# Width of metastable and rotationally predissociating levels

## Premises and conventions

Two atoms of reduced mass $\mu$ interact through a real analytic potential $V(r)$ with $V(\infty)=0$. For rotational quantum number $J$ the radial function $u(r)$, equal to $r$ times the radial part of the wave function, obeys

$$-\frac{\hbar^2}{2\mu}u''+V_{\rm eff}(r)\,u=Eu,\qquad V_{\rm eff}(r)=V(r)+\frac{\hbar^2J(J+1)}{2\mu r^2}.$$

$V_{\rm eff}$ has a well, and outside it a barrier with top $V_b>0$. A level with $0<E<V_b$ is classically confined, yet can leave through the barrier. When rotation supplies the barrier, the level is rotationally predissociating.

A metastable level is a solution that is regular at the origin and purely outgoing at large $r$. Its energy is complex,

$$E=E_r-\tfrac{i}{2}\Gamma .$$

Since $|e^{-iEt/\hbar}|^2=e^{-\Gamma t/\hbar}$, the probability in the well decays with lifetime $\tau=\hbar/\Gamma$. Thus $\Gamma$ is the full width in energy.

The derivation uses three further premises:

1. The WKB form holds in the well away from the turning points, and at the inner turning point the standard connection for a simple zero applies.
2. The barrier can be mapped smoothly onto an inverted parabola, with the small term identified below dropped.
3. The imaginary part of the energy is small enough for the linearisation made below.

## The radial phase integrals

WKB is applied after the origin has been moved to minus infinity. With a fixed length $\rho$, put $r=\rho e^x$ and $u=e^{x/2}w(x)$. Differentiating twice gives

$$\frac{d^2u}{dr^2}=\frac{e^{-3x/2}}{\rho^2}\left(\frac{d^2w}{dx^2}-\frac w4\right).$$

The radial equation therefore becomes

$$\frac{d^2w}{dx^2}+P(x)\,w=0,\qquad P=\frac{2\mu r^2}{\hbar^2}(E-V)-\left(J+\tfrac12\right)^2,$$

because $J(J+1)+\frac14=(J+\frac12)^2$. As $dx=dr/r$, the WKB phase is $\int\sqrt P\,dx=\int k\,dr$ with

$$k^2(r)=\frac{2\mu}{\hbar^2}\left[E-V(r)\right]-\frac{(J+\frac12)^2}{r^2}.$$

So $J(J+1)$ stands in the radial equation, and $(J+\frac12)^2$ stands in the phase integrals. Let $r_1<r_2<r_3$ be the zeros of $k^2$, with the well between $r_1$ and $r_2$ and the barrier between $r_2$ and $r_3$. Define

$$\alpha(E)=\int_{r_1}^{r_2}k\,dr,\qquad \theta(E)=\int_{r_2}^{r_3}\sqrt{-k^2}\,dr .$$

## Reflection by the barrier

**Mapping.** Choose an increasing function $q(x)$ and a number $e>0$ such that $(dq/dx)^2(q^2-2e)=P$, and write $w=(dq/dx)^{-1/2}y(q)$. The first derivatives of $y$ cancel, and

$$\frac{d^2y}{dq^2}+\left[q^2-2e+(q')^{-3/2}\frac{d^2}{dx^2}(q')^{-1/2}\right]y=0,\qquad q'=\frac{dq}{dx}.$$

Premise 2 drops the last term in the bracket. The turning points must correspond, so integration across the barrier fixes $e$:

$$\theta=\int_{-\sqrt{2e}}^{\sqrt{2e}}\sqrt{2e-q^2}\,dq=\pi e .$$

**Solution of the parabolic problem.** Let $p=-i\,d/dq$. The equation reads $\frac12(p^2-q^2)y=-e\,y$. Introduce

$$\hat a=\frac{p+q}{\sqrt2},\qquad \hat b=\frac{p-q}{\sqrt2},\qquad[\hat a,\hat b]=i,\qquad \tfrac12(p^2-q^2)=\tfrac12(\hat a\hat b+\hat b\hat a).$$

In the $b$ representation $\hat a=i\,d/db$, and the equation becomes

$$i\left(b\frac{d}{db}+\frac12\right)\chi=-e\chi,\qquad\text{so}\qquad \chi\propto |b|^{-1/2+ie}$$

on each half-line. In the $a$ representation the solutions are likewise $|a|^{-1/2-ie}$.

The classical equations $\dot q=p$, $\dot p=q$ give $a\propto e^t$ and $b\propto e^{-t}$. The sign of $b$ thus labels the incoming side and the sign of $a$ the outgoing side. A wave that arrives from the left has $q<0<p$, hence $b>0$. It is represented by $\chi=b^{-1/2+ie}$ for $b>0$ and by zero for $b<0$.

Transformation to the $a$ representation, with a convergence factor $e^{-0b}$, gives

$$\psi(a)=\frac1{\sqrt{2\pi}}\int_0^\infty b^{-1/2+ie}e^{iab}\,db=\frac{\Gamma_{\!f}(\frac12+ie)}{\sqrt{2\pi}}\,|a|^{-1/2-ie}\,e^{\pm i\pi/4}e^{\mp\pi e/2},$$

where $\Gamma_{\!f}$ is the gamma function. The upper signs hold for $a>0$ (transmission) and the lower signs for $a<0$ (reflection). With $|\Gamma_{\!f}(\frac12+ie)|^2=\pi/\cosh\pi e$, the reflection probability is

$$|R|^2=\frac{e^{\pi e}}{2\cosh\pi e}=\frac1{1+e^{-2\pi e}}=\frac1{1+e^{-2\theta}} .$$

The transmission probability is $1/(1+e^{2\theta})$, and the two add up to one.

**Phase of the reflected wave.** The kernels that carry $a$ and $b$ back to $q$ are, up to constants,

$$e^{i(\sqrt2\,aq-q^2/2-a^2/2)},\qquad e^{i(\sqrt2\,bq+q^2/2+b^2/2)} .$$

Their stationary points are $a=\sqrt2\,q$ and $b=-\sqrt2\,q$. At $q=-Q$ with $Q$ large, the ratio of the reflected to the incoming wave is therefore

$$|R|\exp\left\{i\left[Q^2-2e\ln(\sqrt2\,Q)+\arg\Gamma_{\!f}(\tfrac12+ie)+c\right]\right\},$$

with $c$ independent of $e$. Here $\arg\Gamma_{\!f}$ denotes the branch that is continuous in $e$ and vanishes at $e=0$. The WKB phase from $-Q$ to the turning point and back is

$$2\int_{\sqrt{2e}}^{Q}\sqrt{q^2-2e}\,dq=Q^2-2e\ln(\sqrt2\,Q)+e\ln e-e+o(1).$$

Relative to this phase, reflection contributes $\varphi+c$, where

$$\varphi=\arg\Gamma_{\!f}(\tfrac12+ie)-e\ln e+e,\qquad e=\frac{\theta}{\pi} .$$

Stirling's formula gives $\varphi\to0$ for $e\to\infty$. In that limit the turning point is isolated and its connection phase is $-\pi/2$. Hence $c=-\pi/2$, and the barrier reflects with the factor $|R|e^{i(\varphi-\pi/2)}$.

## Quantisation with an outgoing wave

Follow the wave once around the well. It gains the phase $2\alpha$, the factor $e^{-i\pi/2}$ at $r_1$, and the barrier factor at $r_2$. No wave returns from outside. The wave must reproduce itself:

$$\frac{\exp\{i[2\alpha(E)+\varphi(E)-\pi]\}}{\sqrt{1+e^{-2\theta(E)}}}=1 .$$

With $\Phi=2\alpha+\varphi-\pi$ and $L=\ln(1+e^{-2\theta})$, the logarithm of this condition is

$$\Phi(E)=2\pi v-\frac{i}{2}L(E),\qquad v=0,1,2,\ldots$$

Let the real energy $E_r$ solve $\Phi(E_r)=2\pi v$, that is

$$\alpha(E_r)+\tfrac12\varphi(E_r)=\pi\left(v+\tfrac12\right).$$

Treating $v$ as a continuous variable in this equation defines the local spacing $\hbar\omega=dE_r/dv$, so that $\Phi'(E_r)=2\pi/\hbar\omega$.

Now put $E=E_r+\delta$. Expansion gives

$$\Phi'\delta+\tfrac12\Phi''\delta^2+\ldots=-\tfrac i2\left(L+L'\delta+\ldots\right).$$

Premise 3 states that $\frac12|\Phi''\delta|$ and $\frac12|L'|$ are small compared with $\Phi'$, and that the higher terms are small too. Then

$$\delta=-\frac{iL}{2\Phi'}=-\frac i2\,\frac{\hbar\omega}{2\pi}\ln\left(1+e^{-2\theta}\right).$$

Comparison with $\delta=-i\Gamma/2$ yields the result:

$$\boxed{\;\Gamma=\frac{\hbar\omega}{2\pi}\ln\left(1+e^{-2\theta}\right),\qquad \tau=\frac\hbar\Gamma\;}$$

The condition on $L'$ can be made explicit. Define $\omega_b$ by $d\theta/dE=-\pi/\hbar\omega_b$. Then

$$\frac{L'}{2\Phi'}=\frac{\omega}{2\omega_b}\,\frac1{1+e^{2\theta}},$$

which rises to $\omega/4\omega_b$ at the barrier top.

## Consequences

**Thick barrier.** For $e^{-2\theta}\ll1$ the logarithm reduces to its argument:

$$\Gamma\simeq\frac{\hbar\omega}{2\pi}e^{-2\theta}.$$

Since $\ln(1+y)<y$ for $y>0$, this form lies above the uniform one.

The two curves merge as $\theta$ grows and separate towards the barrier top, $\theta=0$, where the thick-barrier form reaches 1 and the uniform one only 0.693. Plotted is the width in units of $\hbar\omega/2\pi$ against the barrier integral $\theta$; in these units no other parameter enters.

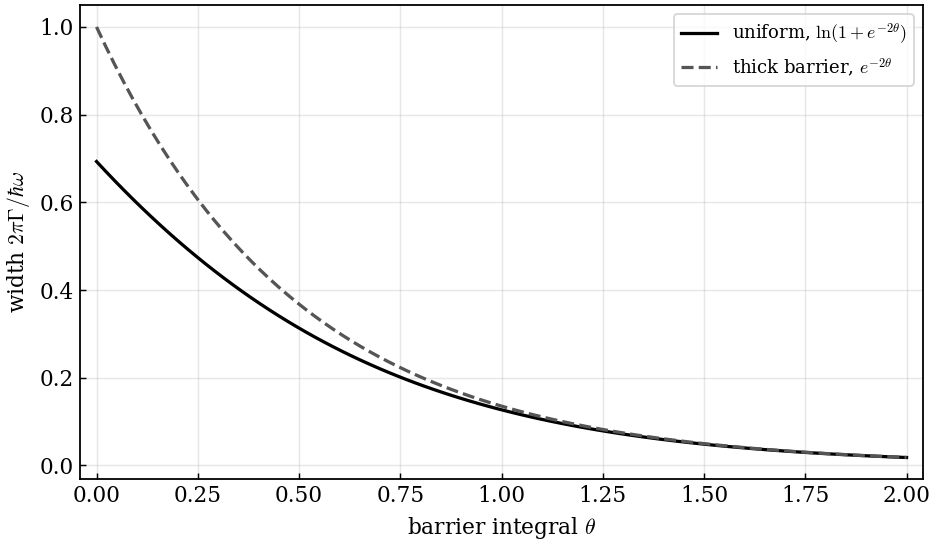

**Classical meaning.** Differentiation of $\alpha$ at fixed $J$ gives

$$2\hbar\frac{d\alpha}{dE}=2\int_{r_1}^{r_2}\frac{\mu}{\hbar k}\,dr=T,$$

the period of the radial motion. The boundary terms vanish because $k=0$ at both turning points. Where $\varphi'$ can be dropped, $\omega=2\pi/T$, and the result reads $e^{-\Gamma T/\hbar}=|R|^2$. The probability that survives one period is the probability of reflection at the barrier.

**Barrier top.** There $\theta=0$ and $\Gamma=(\hbar\omega/2\pi)\ln2$. The local spacing stays regular in this limit: $2\alpha$ contains the non-analytic term $e\ln e$, and $\varphi$ contains the same term with opposite sign. The spacing must therefore be taken from $\alpha+\frac12\varphi$ near the top, as in its definition above.

## Illustration: a rotating silicon–hydrogen pair

Consider a model diatomic of silicon and hydrogen in a deposition plasma, with atomic masses 27.98 amu and 1.008 amu. Its interaction is assumed to be

$$V(r)=D\left[\left(1-e^{-a(r-r_m)}\right)^2-1\right],$$

with assumed parameters $D=$ 3 eV, $r_m=$ 1.5 Å and $a=$ 1.5 Å$^{-1}$. For $r>r_m$ this $V$ rises monotonically to zero, so any barrier at positive energy comes from rotation. The level considered has $v=$ 5 and $J=$ 60.

**Scaled form.** Put $s=r/r_m$, $\epsilon=E/D$, $b=ar_m$, $G=r_m\sqrt{2\mu D}/\hbar$ and $\lambda=(J+\frac12)^2/G^2$. The phase integrals become

$$\alpha=G\int_{s_1}^{s_2}\sqrt{\epsilon-f}\,ds,\qquad \theta=G\int_{s_2}^{s_3}\sqrt{f-\epsilon}\,ds,$$

$$f(s)=\left(1-e^{-b(s-1)}\right)^2-1+\frac{\lambda}{s^2}.$$

Here $b=$ 2.25, $G=$ 56.1 and $\lambda=$ 1.16. The maximum of $f$ puts the barrier top of the phase integrals at $r=$ 3.75 Å and at an energy of 0.357 eV.

**Position.** The function

$$n(\epsilon)=\frac{\alpha}{\pi}+\frac{\varphi}{2\pi}-\frac12$$

must equal $v$. Inverse interpolation, started from the trial values $\epsilon=$ 0.104 and $\epsilon=$ 0.108, gives the solution $E_r=$ 0.318 eV, between the dissociation limit and the barrier top. The turning points are

| Point | Distance (Å) |
|---|---|
| $r_1$ | 1.54 |
| $r_2$ | 3.20 |
| $r_3$ | 4.56 |

**Local spacing.** A central difference with step $\eta=$ 0.0005 in $\epsilon$ gives

$$\hbar\omega=\frac{2\eta D}{n(\epsilon_r+\eta)-n(\epsilon_r-\eta)},$$

which equals 54.8 meV.

**Width and lifetime.** The barrier integral is $\theta=$ 4.49, so $e^{-2\theta}=$ 1.26 × 10⁻⁴. The boxed result then gives

- $\Gamma=$ 1.10 × 10⁻⁶ eV,
- $\tau=\hbar/\Gamma=$ 5.97 × 10⁻¹⁰ s.

The thick-barrier form exceeds this width by a fraction 6.3 × 10⁻⁵. The two linearisation ratios are $L'/2\Phi'=$ 1.3 × 10⁻⁴ and $|\Phi''\delta|/2\Phi'=$ 1.9 × 10⁻⁶. Both are small compared with one, as premise 3 requires of these terms. The values belong to the assumed potential.